# Tile averaging widens the implemented kernel and shortens the fitted planarisation length

A full-chip polishing model that works on tiles smooths the layout twice: first when it averages the pattern density within each tile, and again when it sums the tile values with a Gaussian kernel. I want the width of the combined operation, and from it the value that the Gaussian's width parameter takes when the tiled model is fitted to a process of known width.

## Premises and conventions

1. **Layout.** The local pattern density $\rho(x,y)$, with $0\le\rho\le1$, is defined on the whole plane, so no die edge cuts off a sum or an integral.

2. **True response.** The polish responds to the effective density
$$\rho_{\rm eff}(x,y)=\iint g_{s_0}(u)\,g_{s_0}(v)\,\rho(x+u,y+v)\,du\,dv,\qquad g_s(u)=\frac{e^{-u^2/2s^2}}{\sqrt{2\pi}\,s}.$$
By planarisation length I mean the standard deviation of the Gaussian along one axis. Its true value is $s_0$.

3. **Tiles.** Tile $(j,l)$ is the square of side $a$ centred on $(ja,la)$, for integers $j$ and $l$. The model stores $\bar\rho_{jl}$, the area average of $\rho$ over that square.

4. **Implemented sum.** The model evaluates the effective density at tile centres, with a Gaussian of adjustable width $s$ that is sampled at tile centres and normalised to unit sum:
$$\tilde\rho_{mn}=\sum_{j,l}w_j\,w_l\,\bar\rho_{m+j,\,n+l},\qquad w_j=\frac{g_s(ja)}{\sum_i g_s(ia)}.$$
Sums without stated limits run over all integers.

5. **Fit.** The fitted length $s_{\rm fit}$ is the value of $s$ at which the kernel acting on $\rho$ has variance $s_0^2$ per axis.

6. **Sampling.** I take $s_0\ge a/\sqrt3$. With the abbreviation $s_*=\sqrt{s_0^2-a^2/12}$, this is the same as $s_*\ge a/2$.

## Step 1. The kernel that acts on the layout

The weights $w_j$ act on tile averages, whereas the true kernel acts on $\rho$ itself. To compare the two I have to write the implemented sum as an integral over $\rho$. All tiles are equivalent under translation, so I evaluate the sum at the origin. Inserting the definition of the tile average gives

$$\tilde\rho_{00}=\sum_{j,l}\frac{w_jw_l}{a^2}\int_{(j-1/2)a}^{(j+1/2)a}du\int_{(l-1/2)a}^{(l+1/2)a}dv\;\rho(u,v).$$

The tiles cover the plane without overlap, and all terms are non-negative, so I may join the integrals into one:

$$\tilde\rho_{00}=\iint K(u)\,K(v)\,\rho(u,v)\,du\,dv,\qquad K(u)=\frac{w_j}{a}\quad\text{for }|u-ja|<\frac a2. \tag{1}$$

The implemented kernel is therefore a product of two staircases. Each step of $K$ has area $w_j$, so $K$ integrates to one. Since $w_{-j}=w_j$, the staircase is even and its mean is zero. The mixed moment of the product $K(u)K(v)$ then vanishes, and both axes have the same variance. From here on I work with one axis.

## Step 2. Variance of the staircase

Within tile $j$ I put $u=ja+\eta$, with $|\eta|<a/2$. The term linear in $\eta$ integrates to zero, which leaves

$$\frac1a\int_{-a/2}^{a/2}(ja+\eta)^2\,d\eta=(ja)^2+\frac1a\cdot\frac23\left(\frac a2\right)^3=(ja)^2+\frac{a^2}{12}.$$

I multiply by $w_j$ and sum, using $\sum_jw_j=1$. The variance of $K$ is

$$V(s)=\int u^2K(u)\,du=\mu(s)+\frac{a^2}{12},\qquad \mu(s)=\sum_j w_j\,(ja)^2. \tag{2}$$

The term $a^2/12$ is the variance of a uniform distribution across one tile. It remains to relate $\mu$, the second moment of the sampled Gaussian, to $s^2$.

## Step 3. Second moment of the sampled Gaussian

I use the Fourier transform $\hat f(k)=\int f(u)\,e^{-iku}\,du$. For a smooth function that decays, with all its derivatives, faster than any power, the Poisson summation formula states

$$a\sum_j f(ja)=\sum_p\hat f\!\left(\frac{2\pi p}{a}\right).$$

Both $g_s$ and $u^2g_s$ meet this condition. The transform of $g_s$ is $e^{-s^2k^2/2}$. Multiplication by $u^2$ corresponds to $-d^2/dk^2$, so the transform of $u^2g_s$ is $(s^2-s^4k^2)\,e^{-s^2k^2/2}$. With

$$t=\frac sa,\qquad q=e^{-2\pi^2t^2},$$

the Gaussian factor at $k=2\pi p/a$ equals $q^{p^2}$, and the two sums become

$$a\sum_j g_s(ja)=\sum_p q^{p^2},\qquad a\sum_j (ja)^2g_s(ja)=\sum_p\left(s^2-\frac{4\pi^2p^2s^4}{a^2}\right)q^{p^2}.$$

Their ratio is $\mu$. Pairing the terms $p$ and $-p$, I find

$$\mu(s)=s^2-\delta(s),\qquad \delta(s)=\frac{8\pi^2s^4}{a^2}\;\frac{\sum_{p\ge1}p^2q^{p^2}}{1+2\sum_{p\ge1}q^{p^2}}. \tag{3}$$

Together with (2), this gives the variance per axis of the implemented kernel:

$$\boxed{V(s)=s^2+\frac{a^2}{12}-\delta(s)} \tag{4}$$

## Step 4. A bound on the sampling term

Every term in the expression for $\delta$ is positive, so $\delta>0$. For an upper bound I note that the denominator in (3) exceeds one, and that $q^{p^2}\le q^p$ because $0<q<1$. Applying $q\,d/dq$ twice to the geometric series gives $\sum_{p\ge1}p^2q^p=q(1+q)/(1-q)^3$. Hence

$$0<\delta(s)<a^2B(t),\qquad B(t)=8\pi^2t^4\,\frac{q\,(1+q)}{(1-q)^3}. \tag{5}$$

The sampling term is thus exponentially small in $s^2/a^2$.

I also need to know that $B$ decreases. The logarithmic derivative of $t^4q$ with respect to $t$ is $4/t-4\pi^2t$, which is negative for $t>1/\pi$. The remaining factor $(1+q)/(1-q)^3$ rises with $q$, and $q$ falls as $t$ grows. So $B$ decreases throughout $t\ge1/2$. Its value is 0.0365 at $t=1/2$ and 2.11 × 10⁻⁷ at $t=1$. The first of these is below $1/12$, and therefore

$$\delta(s)<\frac{a^2}{12}\quad\text{and}\quad V(s)>s^2\qquad\text{for }s\ge\frac a2. \tag{6}$$

In this range the implemented kernel is wider than the Gaussian from which its weights were taken.

## Step 5. The fit

Premise 5 requires $V(s_{\rm fit})=s_0^2$. I first show that this equation has one solution. Differentiating the normalised weights gives $dw_j/ds=w_j\,[(ja)^2-\mu]/s^3$, so that

$$\frac{dV}{ds}=\frac{1}{s^3}\left[\sum_jw_j\,(ja)^4-\mu^2\right].$$

The bracket is the variance of $(ja)^2$ under the weights $w_j$. It is positive, because the weights are positive and $(ja)^2$ takes more than one value. Hence $V$ increases strictly, and there is at most one solution.

Next I bracket the solution. At $s=s_*$, equation (4) gives $V=s_0^2-\delta(s_*)$, which is below $s_0^2$. At $s=s_0$, premise 6 allows me to use (6), which gives $V>s_0^2$. Since $V$ is continuous, the solution exists and satisfies

$$s_*<s_{\rm fit}<s_0.$$

To find how far it lies from $s_*$, I write (4) at the solution as $s_{\rm fit}^2-s_*^2=\delta(s_{\rm fit})$ and divide by $s_{\rm fit}+s_*$, which exceeds $2s_*$. Because $B$ decreases and $s_{\rm fit}>s_*\ge a/2$, the bound (5) gives $\delta(s_{\rm fit})<a^2B(s_*/a)$. The result is

$$\boxed{s_{\rm fit}=\sqrt{s_0^2-\frac{a^2}{12}}+\varepsilon,\qquad 0<\varepsilon<\frac{a^2\,B(s_*/a)}{2s_*}} \tag{7}$$

The fitted length is shorter than the true one: the tiles supply part of the required variance, and the Gaussian supplies the rest. Expanding the square root for small $a/s_0$ shows that the relative shortfall is $a^2/(24s_0^2)$ at leading order.

It follows that $s_{\rm fit}$ depends on the grid as well as on the process. The combination that carries over between grids satisfying premise 6 is $s_{\rm fit}^2+a^2/12$, which equals $s_0^2$ up to the sampling term bounded in (5).

## Step 6. What the matched moment does to a prediction

I apply both kernels to a density wave $\rho=\rho_0+A\cos(kx+\phi)$. Both are even and normalised, so at a tile centre each returns the mean $\rho_0$ and the same wave with its amplitude multiplied by the cosine transform of the kernel. For the true kernel this factor is

$$H_0(k)=e^{-k^2s_0^2/2}=1-\tfrac12k^2s_0^2+O(k^4). \tag{8}$$

For the staircase, the average of $\cos ku$ over tile $j$ is $\cos(kja)\,\sin(ka/2)/(ka/2)$, so the factor is

$$H(k;s)=\frac{\sin(ka/2)}{ka/2}\sum_jw_j\cos(kja)=1-\tfrac12k^2V(s)+O(k^4). \tag{9}$$

The expansion follows on multiplying $1-k^2a^2/24$ by $1-k^2\mu/2$ and using (2). Comparing (8) with (9), I see that the second-moment fit is the choice of $s$ that makes the tiled model reproduce the true response to long density waves through order $k^2$.

## Numerical illustration

I take a model of a ceria trench-isolation polish, computed on tiles of side $a$ = 250 µm, with an assumed true planarisation length $s_0$ = 300 µm. The numbers below belong to this model. Premise 6 is met, since $a/\sqrt3$ = 144 µm is less than $s_0$.

The tiles contribute a variance $a^2/12$ = 5208 µm² per axis. Equation (7) gives the fitted length

$s_{\rm fit}$ = 291.2 µm,

which is 2.9 % below the true value. The remainder $\varepsilon$ is bounded by 3.7 × 10⁻⁸ µm. If I instead enter the true length as the Gaussian's parameter, equation (4) gives an implemented width of 308.6 µm, which is 2.9 % too large.

The tile side $a$ is varied in the figure, at fixed $s_0$ = 300 µm, up to the limit $\sqrt3\,s_0$ = 520 µm set by premise 6, and I plot the numerical solution of $V(s_{\rm fit})=s_0^2$ together with the two bounds in (7). The fitted length lies below $s_0$ throughout and follows $s_*$ closely over most of the range. Only on the coarsest grids does the sampling term lift it visibly above $s_*$, and there it stays below the upper bound.

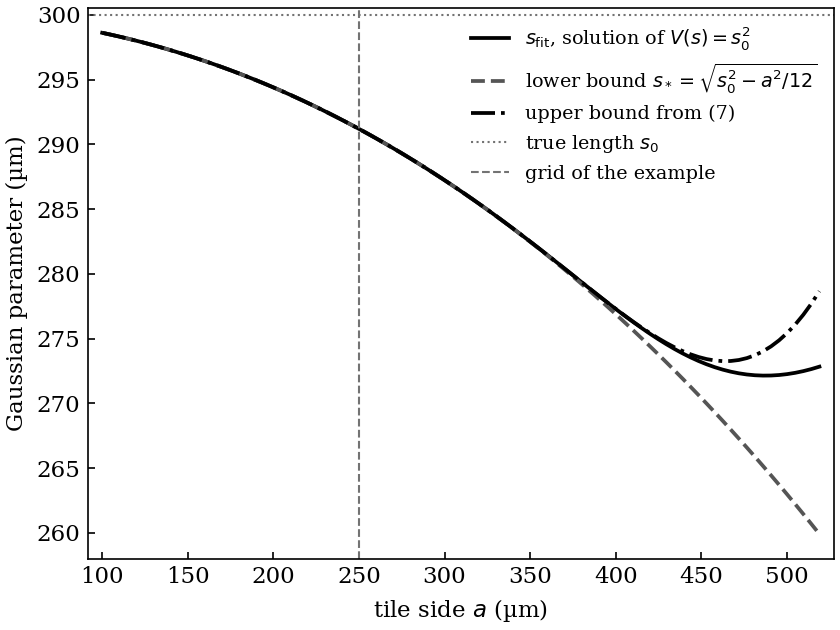

To see the effect on the effective density, I evaluate (8) and (9) for a density wave with an assumed period $2\pi/k$ = 2000 µm.

| Kernel | Gaussian parameter (µm) | Standard deviation of the kernel (µm) | Amplitude factor |
|---|---|---|---|
| True | 300.0 | 300.0 | 0.6414 |
| Tiled, $s=s_0$ | 300.0 | 308.6 | 0.6250 |
| Tiled, $s=s_{\rm fit}$ | 291.2 | 300.0 | 0.6413 |

With the true length entered directly, the tiled model underestimates the amplitude of the effective-density wave by 2.6 %. With the fitted length of 291.2 µm, the underestimate falls to 0.013 %.